\section{Arrest of bonding at the wafer edge roll-off}

Two wafers are bonded face to face up to a circle near their rim. Outside this circle their faces curve away from each other. Let $x$ be the radial distance outward from the circle and $x=L$ the free edge. The natural gap $g(x)$ is the distance between the two faces when both wafers are unstressed and the bonded interior is in contact. It satisfies $g(0)=g'(0)=g''(0)=0$, and $g''$ increases strictly with $x$, so that $g''>0$ for $0<x\le L$.

The model rests on these premises:
\begin{itemize}
\item The band is narrow compared with the wafer radius. Each wafer in it is a thin plate in cylindrical bending, with deflections that depend on $x$ alone. Energies are taken per unit length of edge.
\item Wafer $i$ has bending stiffness $D_i$. Membrane forces and shear tractions at the interface are left out.
\item Contact releases the energy $W>0$ per unit interface area. Separated faces do not interact.
\item The bonded part of the band is the interval $0\le x\le a$. Its front $x=a$ moves quasi-statically, without kinetic energy or external load, and advances as long as this lowers the total energy.
\end{itemize}

The displacement $v_i(x)$ of wafer $i$ from its natural shape is counted positive toward the other wafer. At the inner circle $v_i(0)=v_i'(0)=0$. The bending energy is
\begin{equation}
U_{\mathrm{el}}=\int_0^L\left(\frac{D_1}{2}v_1''^2+\frac{D_2}{2}v_2''^2\right)dx .
\end{equation}

\subsection*{Problem 1: Sharing the curvature}

In the bonded part the displacements must close the gap, $v_1+v_2=g$. Find the division of the curvature between the wafers that minimises the bending energy, and the resulting energy per unit area.

\paragraph{Solution.}
Two derivatives of the closure condition give $v_2''=g''-v_1''$. The energy density is then
\begin{equation}
u=\frac{D_1}{2}v_1''^2+\frac{D_2}{2}(g''-v_1'')^2 .
\end{equation}
Setting its derivative with respect to $v_1''$ to zero gives $D_1v_1''=D_2(g''-v_1'')$, hence
\begin{equation}
v_1''=\frac{D_2}{D_1+D_2}\,g'',\qquad
v_2''=\frac{D_1}{D_1+D_2}\,g'' .
\end{equation}
The second derivative of $u$ is $D_1+D_2>0$, so this is a minimum. Insertion yields
\begin{equation}
u_{\min}=\frac{D_s}{2}\,g''^2,\qquad
D_s=\frac{D_1D_2}{D_1+D_2}.
\end{equation}
The stiffnesses combine as springs in series. For equal wafers, $D_s=D/2$.

The pointwise minimum can be reached everywhere in the bonded part at once: two integrations from $x=0$ with $v_i(0)=v_i'(0)=0$ give displacements whose sum is $g$. These displacements do not depend on $a$, so the shape behind the front stays unchanged as the front advances.

\subsection*{Problem 2: The open part beyond the front}

Show that the open part, $a<x\le L$, stores no bending energy at equilibrium. Find the gap that remains there.

\paragraph{Solution.}
The bending energy of the open part cannot be negative. It is zero if both displacements continue as straight lines,
\begin{equation}
v_i(x)=v_i(a)+v_i'(a)(x-a).
\end{equation}
Displacement and slope are continuous at the front, as finite bending energy requires. The edge $x=L$ is free and imposes no displacement or slope. It remains to show that the faces do not penetrate each other. With $v_1+v_2=g$ and $v_1'+v_2'=g'$ at the front, the remaining gap is
\begin{equation}
r(x)=g(x)-g(a)-g'(a)(x-a)
=\int_a^x (x-t)\,g''(t)\,dt .
\end{equation}
The integrand is positive for $a<t<x$, so $r(x)>0$. The straight continuation is therefore admissible and has the lowest possible energy, zero.

\subsection*{Problem 3: The arrest condition}

Write the total energy as a function of the front position and find where an outward-moving front stops.

\paragraph{Solution.}
Problems 1 and 2 give the elastic energy, and contact contributes $-Wa$:
\begin{equation}
U(a)=\int_0^a\left[\frac{D_s}{2}\,g''(x)^2-W\right]dx .
\end{equation}
Therefore
\begin{equation}
\frac{dU}{da}=\frac{D_s}{2}\,g''(a)^2-W .
\end{equation}
At $a=0$ this derivative is $-W<0$, so the front enters the band. Since $g''$ increases with $a$, the derivative changes sign at most once. If it does so at $a_*$ inside the band, then
\begin{equation}
g''(a_*)=\kappa_c,\qquad \kappa_c=\sqrt{\frac{2W}{D_s}} .
\end{equation}
The energy falls before $a_*$ and rises beyond it. The front stops at this minimum. If $g''(L)\le\kappa_c$, the energy falls all the way to the edge and the band closes completely.

The critical quantity is the curvature of the natural gap. A uniform gap slope beyond the front adds nothing to the cost of closure in this model, because the open plates can rotate without bending.

\subsection*{Problem 4: Power-law roll-off}

Let $g(x)=H(x/L)^n$ with $H>0$ and $n>2$, where $H$ is the combined roll-off of both faces at the edge. Find the arrest position, the largest $H$ for which the band closes completely, and the elastic energy stored at arrest.

\paragraph{Solution.}
The curvature of the gap is
\begin{equation}
g''(x)=\frac{n(n-1)H}{L^2}\left(\frac{x}{L}\right)^{n-2}.
\end{equation}
For $n>2$ it vanishes at $x=0$ and increases with $x$, as Problem 3 requires. Setting $g''(a_*)=\kappa_c$ gives
\begin{equation}
a_*=L\left[\frac{L^2}{n(n-1)H}\sqrt{\frac{2W}{D_s}}\,\right]^{1/(n-2)},
\end{equation}
provided that $a_*<L$. This proviso is equivalent to $H>H_c$, with
\begin{equation}
H_c=\frac{L^2}{n(n-1)}\sqrt{\frac{2W}{D_s}} .
\end{equation}
For $H\le H_c$ the front reaches the edge.

The elastic energy up to a front at $a$ is
\begin{equation}
U_{\mathrm{el}}(a)=\frac{D_s\,n^2(n-1)^2H^2}{2(2n-3)}\,
\frac{a^{2n-3}}{L^{2n}}
=\frac{a}{2n-3}\,\frac{D_s}{2}\,g''(a)^2 .
\end{equation}
At arrest $D_sg''^2/2=W$, so $U_{\mathrm{el}}(a_*)=Wa_*/(2n-3)$. For a cubic roll-off, one third of the energy released by contact is stored in bending.

The cubic case also gives simple expressions for the arrest position and for the gap left at the edge:
\begin{equation}
a_*=\frac{L^3}{6H}\sqrt{\frac{2W}{D_s}},\qquad
r(L)=H(1-\xi)^2(1+2\xi),\qquad \xi=\frac{a_*}{L}.
\end{equation}

\subsection*{Problem 5: Bending stiffness of a silicon wafer}

A (001) silicon wafer of thickness $h$ is bent cylindrically. Find its stiffness when the edge normal, along which $x$ is measured, is $[100]$ and when it is $[110]$.

\paragraph{Solution.}
Let axes 1, 2 and 3 lie along the cube axes, with 3 normal to the wafer. Cylindrical bending produces an in-plane strain $e$ along the edge normal and none along the edge. The thickness strain $e_3$ adjusts so that the normal stress on the faces vanishes, which minimises the energy density.

For $[100]$, the strains are $e_1=e$ and $e_2=0$, and
\begin{equation}
w=\frac{C_{11}}{2}(e^2+e_3^2)+C_{12}\,e\,e_3 .
\end{equation}
For $[110]$, the same strain has components $e_1=e_2=e/2$ and engineering shear strain $\gamma_{12}=e$, so
\begin{equation}
w=\frac{C_{11}}{2}\left(\frac{e^2}{2}+e_3^2\right)
+C_{12}\left(\frac{e^2}{4}+e\,e_3\right)+\frac{C_{44}}{2}e^2 .
\end{equation}
In both cases $\partial w/\partial e_3=0$ gives $e_3=-C_{12}e/C_{11}$. Writing the result as $w=E'e^2/2$ gives
\begin{equation}
E'_{100}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad
E'_{110}=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}} .
\end{equation}
At height $z$ above the midplane the magnitude of the strain is $|z|$ times that of the curvature. Integration over the thickness gives
\begin{equation}
D=E'\int_{-h/2}^{h/2}z^2\,dz=\frac{E'h^3}{12}.
\end{equation}

\subsection*{Problem 6: A cubic roll-off on silicon wafers}

Two (001) silicon wafers of diameter 300 mm are bonded with their crystal axes aligned. Each has an assumed thickness of 0.775 mm and a cubic roll-off over the outer 5 mm, with an assumed drop of 1000 nm at the edge. The assumed work of adhesion is $W=0.1\ \mathrm{J/m^2}$. Find where bonding stops at the $[100]$ and $[110]$ azimuths. Then find how thin one wafer must be for the band to close at both azimuths, if thinning leaves the natural shape of its bonding face unchanged.

\paragraph{Solution.}
The two drops add to $H=2000$ nm. The compiled elastic constants (Oses 2018, temperature not stated) are $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa. Each azimuth is treated as an independent strip with its local stiffness. For equal wafers $D_s=D/2$, and the formulas with $n=3$ give:

\begin{center}
\begin{tabular}{lcc}
\hline
Edge normal & $[100]$ & $[110]$\\
\hline
$E'$ (GPa) & 141 & 170\\
$D$ of one wafer (J) & 5.47 & 6.58\\
$\kappa_c$ (1/m) & 0.270 & 0.247\\
$H_c$ (nm) & 1130 & 1030\\
$a_*$ (mm) & 2.82 & 2.57\\
Open width $L-a_*$ (mm) & 2.18 & 2.43\\
Gap at edge $r(L)$ (nm) & 811 & 959\\
\hline
\end{tabular}
\end{center}

At both azimuths $H>H_c$, so the front stops inside the band. The bonded radius is the wafer radius minus the open width: 147.82 mm along $[100]$ and 147.57 mm along $[110]$. The open rim is wider along $[110]$, where the wafers are stiffer. For the cubic profile the two arrest distances have the ratio
\begin{equation}
\frac{a_{*,110}}{a_{*,100}}=\sqrt{\frac{E'_{100}}{E'_{110}}}=0.912 .
\end{equation}

For the front to reach the edge, $a_*=L$ in the cubic formula requires the series stiffness
\begin{equation}
D_{s,c}=\frac{WL^4}{18H^2}=0.868\ \mathrm{J}.
\end{equation}
Let one wafer keep its thickness $h$ and stiffness $D$, while the other is thinned to $h_2$ and has stiffness $D(h_2/h)^3$. Equating their series stiffness to $D_{s,c}$ gives
\begin{equation}
\frac{D\,(h_2/h)^3}{1+(h_2/h)^3}=D_{s,c},\qquad
h_2=h\left(\frac{D_{s,c}}{D-D_{s,c}}\right)^{1/3}.
\end{equation}
The result is 0.445 mm along $[100]$ and 0.414 mm along $[110]$. A smaller $h_2$ lowers $D_s$ further, so the smaller of these values, 0.414 mm, is the greatest thickness at which the model band closes at both azimuths.

The plot below shows the bonded width of the band against $h_2$, with the other wafer kept at 0.775 mm and with $L=5$ mm, $H=2000$ nm and $W=0.1\ \mathrm{J/m^2}$ held fixed. As one wafer is thinned, the front stops farther out, until it reaches the free edge first along $[100]$ and then, at a smaller thickness, along $[110]$. Below both limits the bonded width stays at $L$.

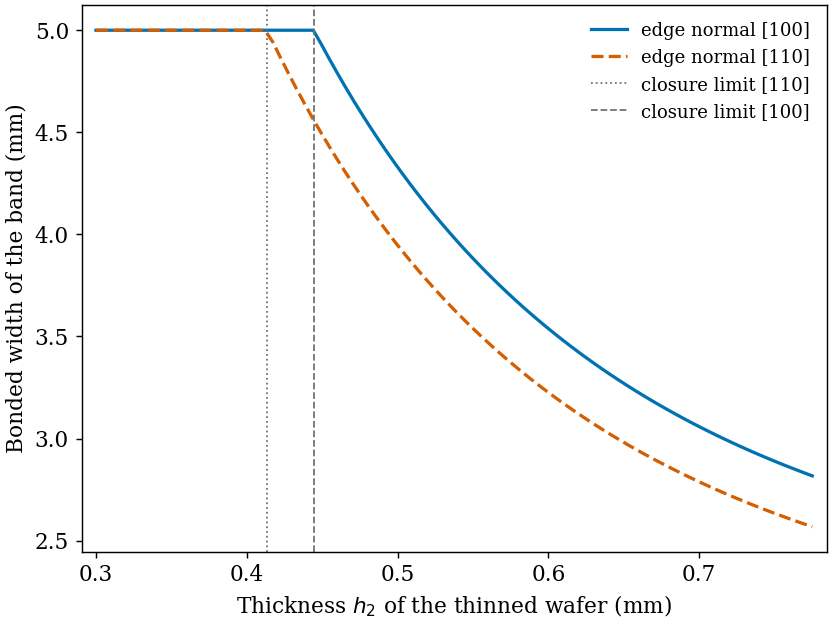

